# Signed permutation sums and the decay of the average sign

A path-integral simulation of electrons at temperature $T$ samples closed paths with a positive weight and carries the Fermi statistics in a sign. The mean of that sign is a ratio of two partition functions. This ratio fixes the number of independent samples that a given relative error of the mean sign requires. The derivation below starts from the Hamiltonian of a two-dimensional electron layer and ends with sample counts for a model of a silicon inversion channel.

## 1. Premises and conventions

The layer holds $N=N_\uparrow+N_\downarrow$ electrons of effective mass $m$ in a periodic square cell of side $L$ and area $A=L^2$. With $R=(\mathbf r_1,\dots,\mathbf r_N)$ and $\beta=1/(k_BT)$, the Hamiltonian is

$$H=-\frac{\hbar^2}{2m}\sum_{i=1}^N\nabla_i^2+V(R).$$

The premises are these.

1. $V$ is real, bounded below, independent of spin and symmetric under exchange of electrons. There is no magnetic field.
2. The operator $e^{-\beta H}$ has a finite trace, and its position matrix element $\rho_D(R,R';\beta)=\langle R|e^{-\beta H}|R'\rangle$ is a continuous function. The Trotter product formula holds for $H$.
3. $N_\uparrow$ and $N_\downarrow$ are fixed.

The subscript D stands for distinguishable: $\rho_D$ contains no exchange symmetry.

**Removing the spin variables.** A fully antisymmetric wavefunction with $N_\uparrow$ spins up is determined by one component $\Phi(R)$, in which electrons $1,\dots,N_\uparrow$ have spin up and the others spin down. Every other component follows from $\Phi$ by a permutation and its sign. All components have equal norm, so the map from the full wavefunction to $\Phi$ is unitary after multiplication by a constant. The remaining requirement is that $\Phi$ changes sign when two coordinates within the same spin group are exchanged. Since $H$ does not act on spin, it acts on $\Phi$ in the form written above.

The relevant permutations therefore form the group $G=S_{N_\uparrow}\times S_{N_\downarrow}$, which has $|G|=N_\uparrow!\,N_\downarrow!$ elements. The sign $(-1)^P$ is the product of the parities in the two groups.

**The comparison system.** The letter B denotes a system with the same $H$, $N_\uparrow$ and $N_\downarrow$, whose functions $\Phi$ are symmetric within each group. It is a mixture of two boson species. Both cases are handled together with $\xi=-1$ for fermions and $\xi=+1$ for bosons, and with $\xi^P=(-1)^P$ or $1$ respectively.

## 2. The signed permutation sum

Let $\hat P|R\rangle=|PR\rangle$, where $(PR)_i=\mathbf r_{P^{-1}(i)}$. With this convention $\hat P\hat Q=\widehat{PQ}$, and $\hat P$ is unitary. Define

$$\Pi_\xi=\frac1{|G|}\sum_{P\in G}\xi^P\hat P .$$

This operator is a projector. Its square is a double sum over $P$ and $Q$ of $\xi^{PQ}\widehat{PQ}$, divided by $|G|^2$. For each fixed $P$ the product $PQ$ runs once through $G$, so the double sum equals $|G|$ times a single sum, and $\Pi_\xi^2=\Pi_\xi$. It is Hermitian because $\hat P^\dagger=\widehat{P^{-1}}$ and the parities of $P$ and $P^{-1}$ agree.

Its range is the required space. The same relabelling gives $\hat P\,\Pi_\xi=\xi^P\Pi_\xi$, so every projected function has the right symmetry. Conversely, a function with that symmetry obeys $\hat P\Phi=\xi^P\Phi$, and then $\Pi_\xi\Phi=\Phi$.

Since $H$ commutes with every $\hat P$, it commutes with $\Pi_\xi$. The trace of $e^{-\beta H}$ over the symmetric or antisymmetric space is thus a trace over all functions with the projector inserted:

$$Z_\xi=\mathrm{Tr}\left(\Pi_\xi e^{-\beta H}\right)
=\frac1{|G|}\sum_P\xi^P\int dR\,\langle R|\hat P e^{-\beta H}|R\rangle .$$

Here $\langle R|\hat P=\langle P^{-1}R|$, so the matrix element is $\rho_D(P^{-1}R,R;\beta)$. A real $H$ has a real symmetric density matrix, which allows the arguments to be swapped. Renaming $P^{-1}$ as $P$ leaves the parity unchanged. The result is

$$\boxed{Z_F=\frac1{N_\uparrow!\,N_\downarrow!}\sum_{P}(-1)^P\int dR\,\rho_D(R,PR;\beta)}$$

and $Z_B$ is the same expression without $(-1)^P$.

## 3. Why the paths have positive weight

Divide $\beta$ into $K$ steps $\tau=\beta/K$. The Trotter formula gives $e^{-\beta H}$ as the limit $K\to\infty$ of an operator with matrix element

$$\int dR_1\cdots dR_{K-1}\prod_{k=1}^{K}\rho_0(R_{k-1},R_k;\tau)\,e^{-\tau V(R_k)},$$

where $R_0=R$ and $R_K=R'$. The free factor in the periodic cell is

$$\rho_0(R,R';\tau)=\prod_{i=1}^N\sum_{\mathbf l\in\mathbb Z^2}\frac{m}{2\pi\hbar^2\tau}
\exp\!\left[-\frac{m|\mathbf r_i-\mathbf r_i'+\mathbf lL|^2}{2\hbar^2\tau}\right]>0 .$$

Each factor is nonnegative, so for every $K$ the operator maps nonnegative functions to nonnegative functions. The limit inherits this property. Together with the continuity of $\rho_D$ it gives $\rho_D(R,R';\beta)\ge0$ at all points.

The boundary condition $R_K=PR_0$ has a direct picture. The path of each electron ends where an electron of the same spin began. A permutation that contains a cycle of length $k$ joins $k$ paths into one closed loop. Such a cycle has parity $(-1)^{k-1}$, so loops of even length contribute a minus sign.

## 4. Sampling with the sign as an observable

Because $\rho_D\ge0$, the function

$$w(R,P)=\frac{\rho_D(R,PR;\beta)}{N_\uparrow!\,N_\downarrow!\,Z_B}$$

is a normalised probability density on configurations and permutations. Averages over it are written $\langle\cdot\rangle_B$. Let $s=(-1)^P$. Summing $s\,w$ over permutations and integrating over $R$ reproduces the boxed formula divided by $Z_B$:

$$S\equiv\langle s\rangle_B=\frac{Z_F}{Z_B}.$$

Now take an observable $O(R)$ that depends on positions and is symmetric under $G$, such as the interaction energy or a pair-distance histogram. Repeating the steps of Section 2 with $O$ inserted places $O(P^{-1}R)=O(R)$ in front of the density matrix. Therefore

$$\langle O\rangle_F=\frac{\mathrm{Tr}(\Pi_- O\,e^{-\beta H})}{\mathrm{Tr}(\Pi_- e^{-\beta H})}
=\frac{\langle O\,s\rangle_B}{\langle s\rangle_B}.$$

Numerator and denominator are both divided by $Z_B$, which cancels.

## 5. The average sign as a free-energy difference

Define the free energy per electron by $f=-k_BT\,(\ln Z)/N$ for each system. Inserting $Z=e^{-\beta Nf}$ into the ratio gives

$$\boxed{S=e^{-\beta N(f_F-f_B)}}$$

This equality holds at every finite $N$, with $f_F$ and $f_B$ taken in the same cell.

Two bounds follow. First, $Z_F>0$, because it is a sum of the positive eigenvalues of $e^{-\beta H}$ over antisymmetric states. Second, $Z_F\le Z_B$, because replacing each $(-1)^P$ by $1$ cannot lower a sum of nonnegative terms. Hence $0<S\le1$ and $f_F\ge f_B$.

Decay with system size needs one more premise. Let $N$ grow at fixed density, temperature and spin ratio, and suppose that $f_F-f_B$ tends to a limit $\delta>0$. Then

$$-\frac{\ln S}{N}\to\beta\delta ,$$

which is exponential decay of the average sign. Section 7 computes $\delta$ for free electrons.

## 6. From the average sign to the number of samples

Let a run deliver $M$ independent samples. Since $s^2=1$, the variance of one sign is $\langle s^2\rangle_B-S^2=1-S^2$. The relative standard error of the measured mean sign is

$$\epsilon=\frac1S\sqrt{\frac{1-S^2}{M}} .$$

Solving for $M$ and inserting $S$ gives

$$\boxed{M=\frac{1-S^2}{\epsilon^2S^2}=\frac{e^{2\beta N(f_F-f_B)}-1}{\epsilon^2}}$$

For $\delta>0$ and fixed $\epsilon$, the term $-1$ drops out of the growth rate, and $(\ln M)/N\to2\beta\delta$. The factor 2 arises because the statistical error falls as $M^{-1/2}$ while the signal falls as $S$.

The same factor enters physical observables. Let bars denote sample means, and let the estimate be $\hat O=\overline{Os}/\overline{s}$. Subtracting $\langle O\rangle_F$ gives

$$\hat O-\langle O\rangle_F=\frac{\overline{s\,(O-\langle O\rangle_F)}}{\overline s}.$$

The numerator has zero mean, because $\langle Os\rangle_B=\langle O\rangle_F\,S$. With $s^2=1$ its variance is $\langle(O-\langle O\rangle_F)^2\rangle_B/M$. As $M\to\infty$ the denominator tends to $S$, so to leading order in $1/M$

$$\mathrm{Var}(\hat O)=\frac{\langle(O-\langle O\rangle_F)^2\rangle_B}{M\,S^2}.$$

The average in the numerator equals the variance of $O$ in the boson system plus $(\langle O\rangle_B-\langle O\rangle_F)^2$. If the two systems differ in $\langle O\rangle$ by an amount whose magnitude stays above a positive constant as $N$ grows, the numerator does so too. The cost at fixed absolute error then grows at least as fast as $1/S^2$.

## 7. Free electrons in two dimensions

For $V=0$ the permutation sum can be evaluated, both in a finite cell and in the limit of a large layer.

### Finite cell

Without interaction $\rho_D$ is a product of one-electron density matrices. A cycle of length $k$ links $k$ of them head to tail. Integrating over its $k$ positions gives the trace of the $k$-th power of the one-electron operator, which is the one-electron partition function at inverse temperature $k\beta$:

$$p_k=\sum_{\mathbf q}e^{-k\beta\hbar^2q^2/2m}
=\left[\sum_{j=-\infty}^{\infty}e^{-k\,t\,j^2}\right]^2,\qquad
t=\frac{2\pi^2\hbar^2\beta}{mL^2}.$$

The second form uses the allowed wavevectors $\mathbf q=(2\pi/L)(j_x,j_y)$ with integer $j_x$ and $j_y$.

Consider one spin group with $\nu$ electrons and partition function $Z^{(\nu)}_\xi$. Sort the permutations by the length $k$ of the cycle that contains electron 1. The other members of this cycle can be chosen in order in $(\nu-1)!/(\nu-k)!$ ways. The remaining $\nu-k$ electrons permute freely and contribute $(\nu-k)!\,Z^{(\nu-k)}_\xi$. The cycle itself contributes $\xi^{k-1}p_k$. Adding all lengths and dividing by $\nu!$ yields

$$Z^{(\nu)}_\xi=\frac1\nu\sum_{k=1}^{\nu}\xi^{k-1}p_k\,Z^{(\nu-k)}_\xi,\qquad Z^{(0)}_\xi=1.$$

For two electrons of equal spin this reads $Z^{(2)}_\xi=(p_1^2+\xi p_2)/2$. The identity permutation gives $p_1^2$, and the exchange gives $p_2$ with its sign.

The two spin groups are independent when $V=0$. For $N_\uparrow=N_\downarrow=\nu$ the average sign is therefore

$$S=\left[\frac{Z^{(\nu)}_-}{Z^{(\nu)}_+}\right]^2 .$$

### Large layer

For the ideal gas at $T>0$, the canonical and grand-canonical ensembles give the same free energy per area in the limit of a large layer. This equivalence permits a calculation with the fugacity $z=e^{\beta\mu}$, where $\mu$ is the chemical potential.

One spin group has the constant density of states $m/(2\pi\hbar^2)$ per area. With $u=\beta\varepsilon$ and $\lambda^2=2\pi\hbar^2\beta/m$, its density $n_\sigma$ obeys

$$n_\sigma\lambda^2=\int_0^\infty\frac{du}{z^{-1}e^u-\xi}
=\begin{cases}\ln(1+z_F)&\text{fermions}\\-\ln(1-z_B)&\text{bosons.}\end{cases}$$

Write $x=n_\sigma\lambda^2$. Inverting both lines gives $z_F=e^x-1$ and $z_B=1-e^{-x}$. Their ratio is $z_F/z_B=e^x$, so at equal density

$$\mu_F-\mu_B=k_BT\,x=\frac{2\pi\hbar^2}{m}\,n_\sigma .$$

The temperature has cancelled. The chemical potential is the derivative of the free energy per area with respect to $n_\sigma$, and both free energies vanish at zero density. Integration from zero to $n_\sigma$ gives a difference of $\pi\hbar^2n_\sigma^2/m$ per area for one spin group.

Adding the two groups and dividing by the total density $n=n_\uparrow+n_\downarrow$ gives

$$\delta=\frac{\pi\hbar^2}{m}\,\frac{n_\uparrow^2+n_\downarrow^2}{n}.$$

For an unpolarised layer, $n_\uparrow=n_\downarrow=n/2$. Two spin states fill the density of states up to the Fermi energy $E_F=\pi\hbar^2n/m$, hence

$$\boxed{\delta=\frac{E_F}{2},\qquad -\frac{\ln S}{N}\to\frac{\beta E_F}{2},\qquad \frac{\ln M}{N}\to\beta E_F}$$

The limiting rate is proportional to $n/(mT)$. Halving the temperature doubles the exponent per electron. Full spin polarisation at the same $n$ doubles $\delta$.

With interactions, the formulas of Sections 2 to 6 keep their form under the stated premises, while $f_F-f_B$ takes another value. A simulation measures that value through $f_F-f_B=-k_BT(\ln S)/N$.

## 8. Numerical illustration: a silicon inversion channel

The model layer has density $n=$ 10¹¹ cm$^{-2}$ and temperature 10 K. Its effective mass is an assumed 0.2 $m_e$, where $m_e$ is the free-electron mass. The model further assumes one occupied valley, zero layer thickness, equal numbers of both spins and $V=0$. The numbers below belong to this model.

The Fermi energy is $E_F=$ 1.20 meV, which gives $\beta E_F=$ 1.39. In a cell with $N$ electrons the area is $L^2=N/n$, so the parameter of the finite cell becomes $t=2\pi\beta E_F/N$.

For $N=4$ each spin group has two electrons. The sums are $p_1=$ 1.503 and $p_2=$ 1.052. The recursion gives

- fermions: $Z^{(2)}_-=(p_1^2-p_2)/2=$ 0.6038
- bosons: $Z^{(2)}_+=(p_1^2+p_2)/2=$ 1.655

The squared ratio is $S=$ 0.133. The same recursion, carried to four and six electrons per spin, gives the other rows of the table. The last column is the number of independent samples for a relative error of 1 percent in the mean sign.

| $N$ | $L$ (nm) | $S$ | $-(\ln S)/N$ | $M$ |
|---|---|---|---|---|
| 4 | 63.2 | 0.133 | 0.504 | 5.55 × 10⁵ |
| 8 | 89.4 | 0.0133 | 0.540 | 5.63 × 10⁷ |
| 12 | 110 | 8.97 × 10⁻⁴ | 0.585 | 1.24 × 10¹⁰ |

Between $N=8$ and $N=12$ the required number of samples grows by a factor of 221. The decay rate of the sign over this interval is $[\ln S(8)-\ln S(12)]/4=$ 0.675 per electron. The large-layer limit is $\beta E_F/2=$ 0.694 per electron, and the two rates differ by 2.8 percent of the limit.

For $N=12$ the free-energy difference that produces the average sign is $f_F-f_B=$ 0.504 meV per electron. Multiplied by $2\beta N$, this difference gives an exponent of 14.0, and $M=(e^{2\beta N(f_F-f_B)}-1)/\epsilon^2$ returns the 1.24 × 10¹⁰ samples in the last row.

The step from the average sign to the number of samples, $M=(1-S^2)/(\epsilon^2S^2)$, is plotted against temperature for free electrons in the three cells, with the density fixed at 10¹¹ cm$^{-2}$, the effective mass at 0.2 $m_e$ and the relative error at 1 percent. Cooling raises $M$ in every cell, and the rise is steepest for $N=12$. The vertical line marks the 10 K of the table.

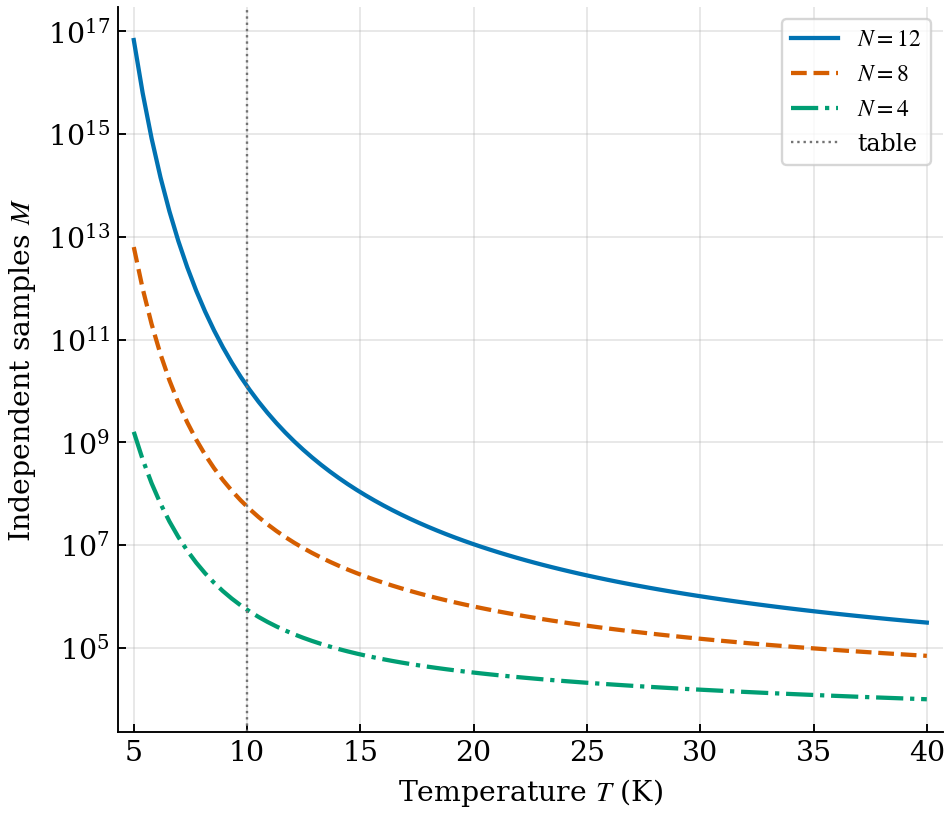

